# Response of a charge-transfer energy to curvature, distance and tuning

**Question.** An electron passes from the highest occupied level (H) of a model N₂ donor D to the lowest empty level (L) of a model acceptor A. The functional combines semilocal terms with Fock exchange for the interaction $\operatorname{erf}(\gamma r)/r$; $\gamma=0$ is the semilocal limit. Assume that between integer electron numbers each fragment has

$$E(M+x)=(1-x)E(M)+xE(M+1)-\tfrac12Cx(1-x),\qquad 0\le x\le1,$$

with curvature $C_i=C_i^0(1-\gamma/\gamma_i)$ for electron removal ($i=D$) or addition ($i=A$).

The assumed ionisation energy and affinity, both total-energy differences independent of $\gamma$, are $I_D$ = 15 eV and $A_A$ = 1 eV. Also assume $C_D^0$ = 10 eV, $C_A^0$ = 6 eV, $\gamma_D$ = 12 nm⁻¹ and $\gamma_A$ = 8 nm⁻¹. All results belong to this model.

Start from $\gamma=0$ and separation $R\to\infty$. Predict the response of the excitation energy $\omega$ and its error $\delta$ to each separate change:

- (a) $C_D^0$ rises by 2 eV.
- (b) $R$ falls to 1 nm.
- (c) $\gamma$ is tuned to the donor.
- (d) $\gamma$ is tuned to the acceptor.
- (e) $\gamma$ is chosen to make $\delta=0$.

**Governing result.** Janak's theorem equates the energy of the fractionally occupied orbital to the slope:

$$\varepsilon=\partial E/\partial x=E(M+1)-E(M)-\tfrac12C(1-2x).$$

The neutral donor lies at $x=1$ and the neutral acceptor at $x=0$, so

$$\varepsilon_H=-I_D+\tfrac12C_D,\qquad \varepsilon_L=-A_A-\tfrac12C_A.$$

Take adiabatic linear response for non-overlapping fragments that leave each other's levels unchanged, with electron and hole interacting as point charges. The Hartree and semilocal kernel terms contain the product of the two orbitals and vanish. Fock exchange leaves an electron–hole attraction. With $k=e^2/4\pi\epsilon_0$,

$$\omega=I_D-A_A-\frac{C_D+C_A}{2}-\frac{k\operatorname{erf}(\gamma R)}{R}.$$

Relative to the ion-pair energy $I_D-A_A-k/R$, the error is

$$\delta=-\frac{C_D+C_A}{2}+\frac{k\operatorname{erfc}(\gamma R)}{R}.$$

Let $N$ be the electron number of either neutral fragment. Donor tuning, $\varepsilon_H(N)=-I_D$, means $C_D=0$. The acceptor anion has $\varepsilon_H(N+1)=-A_A+C_A/2$, so acceptor tuning, $\varepsilon_H(N+1)=-A_A$, means $C_A=0$. Together they remove the error at infinite separation.

**Reasoning.**

(a) The donor level rises by half the added curvature. Both $\omega$ and $\delta$ fall by that amount.

(b) At $\gamma=0$ the attraction is absent, so $\omega$ stays fixed. The ion-pair energy drops by $k/R$, and $\delta$ rises equally.

(c) Both curvatures fall, so $\omega$ rises. Because $\gamma_D>\gamma_A$, the acceptor curvature turns negative and $\omega$ overshoots: $\delta=\tfrac12C_A^0(\gamma_D/\gamma_A-1)>0$.

(d) Again $\omega$ rises, but the donor curvature stays positive: $\delta=-\tfrac12C_D^0(1-\gamma_A/\gamma_D)<0$.

(e) The error is linear in $\gamma$ and changes sign between (d) and (c). Setting $C_D+C_A=0$ gives

$$\gamma^*=\frac{C_D^0+C_A^0}{C_D^0/\gamma_D+C_A^0/\gamma_A}.$$

**Calculation.** Here $\gamma^*$ = 10.1 nm⁻¹. Energies are in eV.

| Case | $\omega$ | Change of $\omega$ | $\delta$ |
|---|---|---|---|
| Start | 6.00 | – | -8.00 |
| (a) | 5.00 | -1.00 | -9.00 |
| (b) | 6.00 | 0 | -6.56 |
| (c) | 15.50 | 9.50 | 1.50 |
| (d) | 12.33 | 6.33 | -1.67 |
| (e) | 14.00 | 8.00 | 0 |

Since $\gamma_D\ne\gamma_A$, no single $\gamma$ meets both tuning conditions. In (e) the errors cancel: $\varepsilon_H$ and $\varepsilon_L$ each lie 0.79 eV above their targets $-I_D$ and $-A_A$.

The plot below shows the level errors $\varepsilon_H+I_D=C_D/2$ and $\varepsilon_L+A_A=-C_A/2$ and the excitation error $\delta$ against $\gamma$, with $C_D^0$ = 10 eV and $C_A^0$ = 6 eV held fixed. The level errors vanish separately, at $\gamma_D$ and $\gamma_A$; at infinite separation $\delta$ is their difference and passes through zero where they cross, at $\gamma^*$. Reducing $R$ to 1 nm raises $\delta$ by 1.44 eV at $\gamma=0$, but this shift dies out once $\gamma R\gg1$, where Fock exchange supplies the full electron–hole attraction.

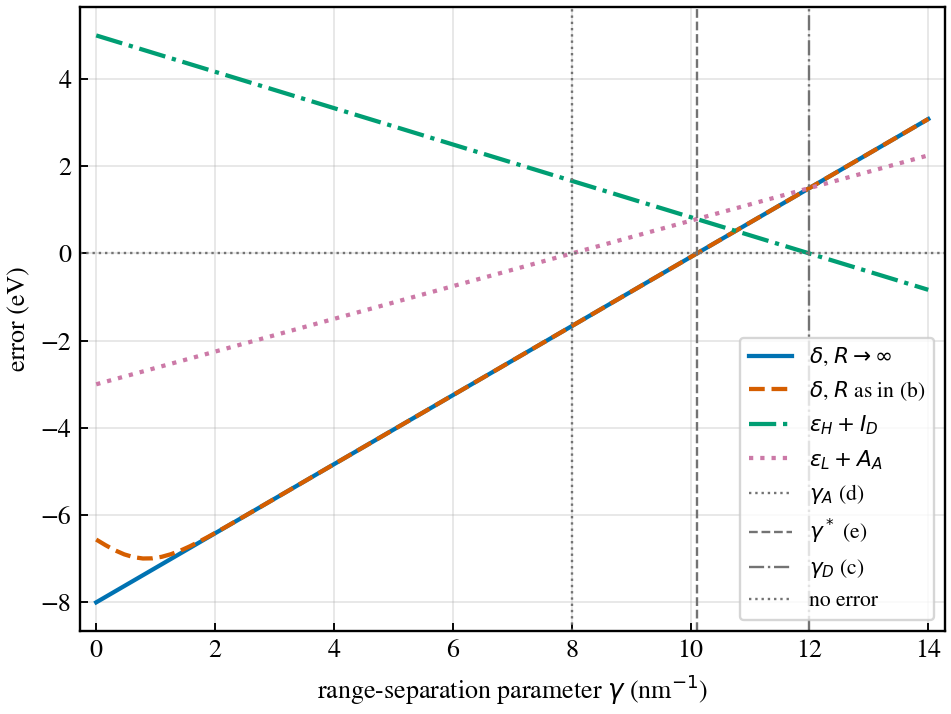

